Dear colleague,

A complementary stack places the n-type and p-type transistors of a logic cell one above the other instead of next to each other. The question is how much wider the sheets become when the height of the cell is kept. I have cut the answer into eight short problems, each solved on the spot, and the last one puts in your cell.

These conventions hold throughout. The cell height H is the in-plane length of the cell measured along the width of the sheets. The edge overhead e is the part of H, summed over both cell edges, that no sheet may occupy, and it is the same for both layouts. The length left over is A = H − e. The n-p gap S is the in-plane distance between the two devices when they lie side by side. The tap width d is the in-plane strip that the contact to the bottom tier takes from the top tier, with the spacing between tap and top sheet included. I take 0 ≤ S < A and 0 ≤ d < A, so that every sheet has a positive width. Each cell holds one n-type and one p-type device, and the number of sheets per device is the same in both layouts.

PROBLEM 1. The side-by-side pair

Two devices of widths x and y share the length A, with the gap S between them. Find the largest width that both can have at once.

Solution. The two widths and the gap fill the available length:

x + y + S = A, so x + y = A − S.

The smaller of two numbers cannot exceed their mean. Hence

min(x, y) ≤ (x + y)/2 = (A − S)/2,

and equality requires x = y. The largest common width is therefore

w = (A − S)/2.

This is the reference device for everything below. Widening the cell by a small length adds half of that length to w, because the two devices share it.

PROBLEM 2. The stacked pair

Now the devices lie in two tiers over the same footprint. The bottom tier is contacted from above by a tap that passes beside the top sheet. The source and drain regions of the bottom tier extend under the tap, so that it can land on them. Find the largest width that both tiers can have at once.

Solution. Treat the tiers one at a time. In the top tier the sheet and the tap strip share the length A, so the top sheet has at most the width A − d. In the bottom tier nothing stands beside the sheet, so its width is at most A. A common width has to respect both limits, and since d ≥ 0 the top tier sets the smaller one:

W = A − d.

The gap S has dropped out, because the two devices are now separated vertically. The tap width d has come in. Widening the cell by a small length adds the whole of it to W, because the tiers do not share it.

PROBLEM 3. The gain, and when it exceeds two

Form the ratio G = W/w and find the condition for G > 2.

Solution. Dividing the result of Problem 2 by that of Problem 1 gives

G = 2(A − d)/(A − S) = 2(H − e − d)/(H − e − S).

The factor 2 comes from the sharing in Problem 1. To see what the two losses do to it, subtract 2:

G − 2 = [2(A − d) − 2(A − S)]/(A − S) = 2(S − d)/(A − S).

The denominator is positive by our premise S < A. The sign of G − 2 is therefore the sign of S − d, and

G > 2 if and only if d < S.

For d = S the gain equals two whatever the cell height. The stack trades a gap for a tap, and it beats a plain doubling when the tap is the narrower of the two.

PROBLEM 4. How wide may the tap become?

Find the tap width d₁ at which the stack gives no wider sheets than the side-by-side pair. Then suppose you keep the old sheet width w and shrink the cell instead. How much cell height does the stack save?

Solution. Setting W = w gives A − d₁ = (A − S)/2, so

d₁ = (A + S)/2.

Because S < A, this value lies between S and A. The tap width thus has three ranges:

• d < S: the gain is above two.
• S < d < d₁: the gain is between one and two.
• d₁ < d < A: the gain is below one, and the stacked sheets are narrower than the old ones.

For the second question, a stacked cell with sheets of width w needs the height H′ = w + d + e. The side-by-side cell needs H = 2w + S + e. The difference is

H − H′ = w + S − d.

Inserting w = (A − S)/2 turns this into

H − H′ = (A + S)/2 − d = d₁ − d.

The height you can save at constant sheet width equals the distance of your tap from break-even. A single length therefore answers both questions.

PROBLEM 5. Which dimension moves the gain most?

Find how G responds to small changes of d, S and e at fixed H. Then suppose that d, S and e are each known to within ±δ, while H is known exactly. Between which values does G lie, if d < S by more than 2δ and A − S > 2δ?

Solution. Differentiating G = 2(A − d)/(A − S), with A = H − e, gives

∂G/∂d = −2/(A − S),
∂G/∂S = 2(A − d)/(A − S)² = G/(A − S),
∂G/∂e = 2(S − d)/(A − S)².

A wider tap lowers the gain. A wider gap raises it, since the gap narrows the reference device and leaves the stack alone. The ratio of the first two slopes, taken without sign, is G/2. When the gain exceeds two, an error in the gap therefore shifts G more than an equal small error in the tap.

The third slope is positive for d < S. An increase of e acts through A exactly as an equal decrease of H does, so a lower cell then has a larger gain. This does not mean wider sheets: W = H − e − d still falls by the full amount taken from H. The gain rises because w falls by a larger fraction of itself. In the opposite direction, for A → ∞ at fixed S and d, the gain tends to two.

Now the tolerance. The condition S − d > 2δ keeps d < S for every allowed combination of errors, so all three slopes keep their signs. The smallest gain then belongs to the largest d, the smallest S and the smallest e. These replace d by d + δ, S by S − δ and A by A + δ:

G(min) = 2(A + δ − d − δ)/(A + δ − S + δ) = 2(A − d)/(A − S + 2δ).

Reversing all three errors gives

G(max) = 2(A − d)/(A − S − 2δ).

The numerator is untouched in both cases, because the errors of e and d cancel there. In the denominator the errors of e and S add.

PROBLEM 6. Letting the bottom sheet keep its full width

So far the bottom sheet was cut to match the top one. Drop this demand and let the bottom sheet take the full length A. By what factor Q does the summed width of the n-p pair grow, and when does Q exceed two?

Solution. Side by side, the summed width is 2w = A − S. In the stack it is A + (A − d) = 2(A − d/2). Therefore

Q = 2(A − d/2)/(A − S) = G + d/(A − S).

Subtracting 2 gives

Q − 2 = 2(S − d/2)/(A − S),

so Q > 2 if and only if d/2 < S. The tap is now charged to one tier instead of two, and the permitted tap width doubles accordingly.

Q and G answer different questions. G is the growth factor of each device in a matched pair. Q is the growth factor of the sum, while the top device still grows by G alone. When you compare two layouts, state which of the two ratios you quote.

PROBLEM 7. What a current ratio would tell you

Let each sheet have a rectangular cross-section of thickness t, with the gate on all four faces. Assume that the current of a device is proportional to its total gated perimeter, with the same constant of proportionality in both layouts. What ratio P of currents do you expect for a matched stacked device against its side-by-side counterpart, and how do you recover G from it?

Solution. A sheet of width w has the perimeter 2(w + t). The number of sheets cancels in the ratio, as does the factor 2:

P = (W + t)/(w + t) = (G w + t)/(w + t).

The two side faces contribute the same amount before and after the change of layout, and this dilutes the gain:

G − P = (G − 1) t/(w + t).

For G > 1 and t > 0 the current ratio therefore lies between 1 and G. The condition for a doubled current follows from

P − 2 = (W − 2w − t)/(w + t) = (S − d − t)/(w + t),

where I used W − 2w = (A − d) − (A − S) = S − d. So P > 2 if and only if d < S − t. A doubled current asks for a tap narrower than the gap by at least one sheet thickness, with equality giving exactly two.

To go back from the current ratio to the width gain, solve the first formula for G:

G = P + (P − 1) t/w.

You need the sheet thickness and the width of the reference device for this, but neither the tap nor the gap.

PROBLEM 8. Your cell

The cell height is H = 120 nm, the gap is S = 40 nm and the tap takes d = 20 nm. Find the sheet widths and the gain. The edge overhead is not specified, so take an assumed value e = 20 nm and check how much the conclusion depends on it. For the current ratio use an assumed sheet thickness t = 5 nm, and for the error bounds an assumed tolerance δ = 2 nm.

Solution. The available length is A = H − e = 100 nm. Problems 1 and 2 give

side by side: w = (A − S)/2 = 30 nm,
stacked: W = A − d = 80 nm.

The width gain is

G = W/w = 2.67.

The tap is narrower than the gap, so Problem 3 requires a value above two, as found. The excess over two is 2(S − d)/(A − S) = 0.667.

Next, the assumed edge overhead. Repeating the calculation with a smaller and a larger assumed value gives:

e = 10 nm: w = 35 nm, W = 90 nm, G = 2.57
e = 20 nm: w = 30 nm, W = 80 nm, G = 2.67
e = 30 nm: w = 25 nm, W = 70 nm, G = 2.80

Both widths fall as e grows, while the gain rises, as the third slope in Problem 5 demands for d < S. This gives a lower bound that needs no assumption about e beyond e ≥ 0 and e < H − S. The smallest gain belongs to e = 0:

G ≥ 2(H − d)/(H − S) = 2.50.

Your gap, tap and cell height thus secure a gain above two on their own. The edge overhead decides how far above.

The width gain G is plotted against the tap width d for three values of the edge overhead e, with H = 120 nm and S = 40 nm held fixed. All three lines cross at d = S, where the gain is two. For a narrower tap a larger overhead raises the gain, and for a wider tap it lowers it.

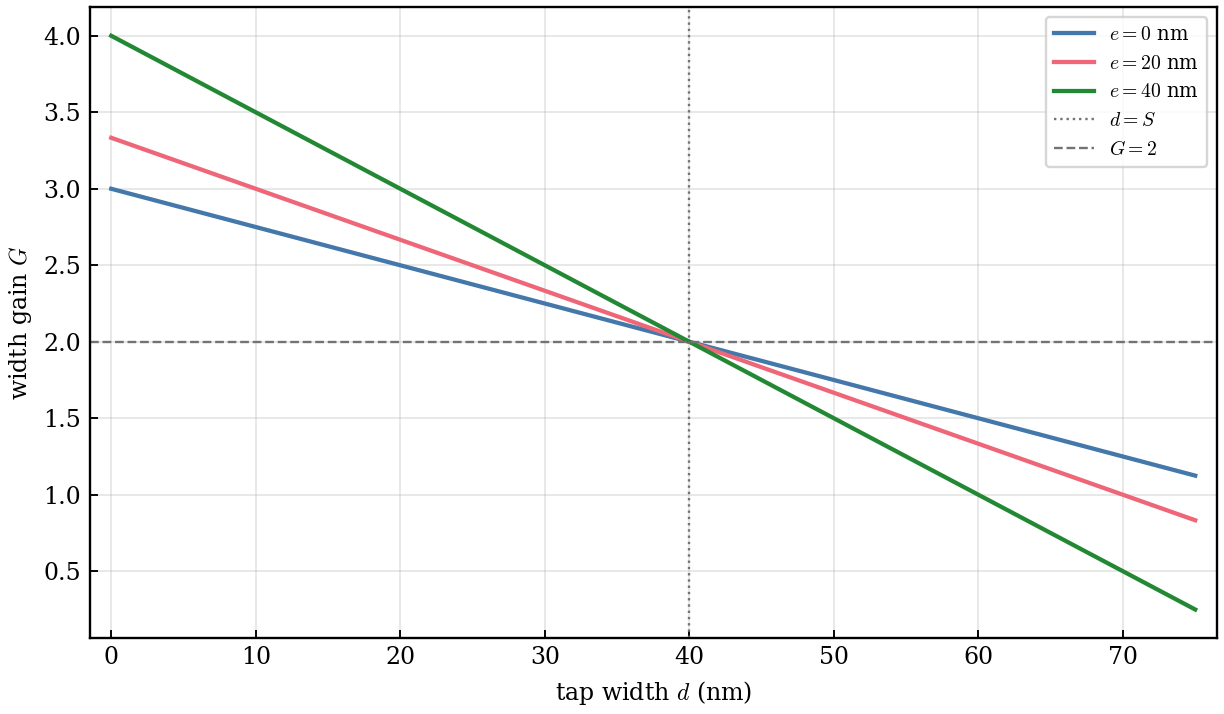

The remaining results, all for e = 20 nm, follow from the earlier problems.

• Break-even (Problem 4): the tap could widen to d₁ = 70 nm before the stack lost its advantage in width.
• Cell height (Problem 4): at the old sheet width w, the stack would fit into a cell of H′ = 70 nm, a saving of 50 nm.
• Tolerance (Problem 5): with errors of up to δ in d, S and e, the gain lies between 2.50 and 2.86. Both conditions on δ are met.
• Full-width bottom sheet (Problem 6): the summed width of the pair would grow by Q = 3, while the top device keeps its factor G.
• Current (Problem 7): the expected current ratio of a matched device is P = 2.43. It is below G because of the side faces, and it exceeds two because d is smaller than S − t = 35 nm.

For the matched pair in your cell, then, the stack widens each sheet from 30 nm to 80 nm. A factor of two comes from no longer sharing the cell height, and the rest comes from replacing a 40 nm gap by a 20 nm tap.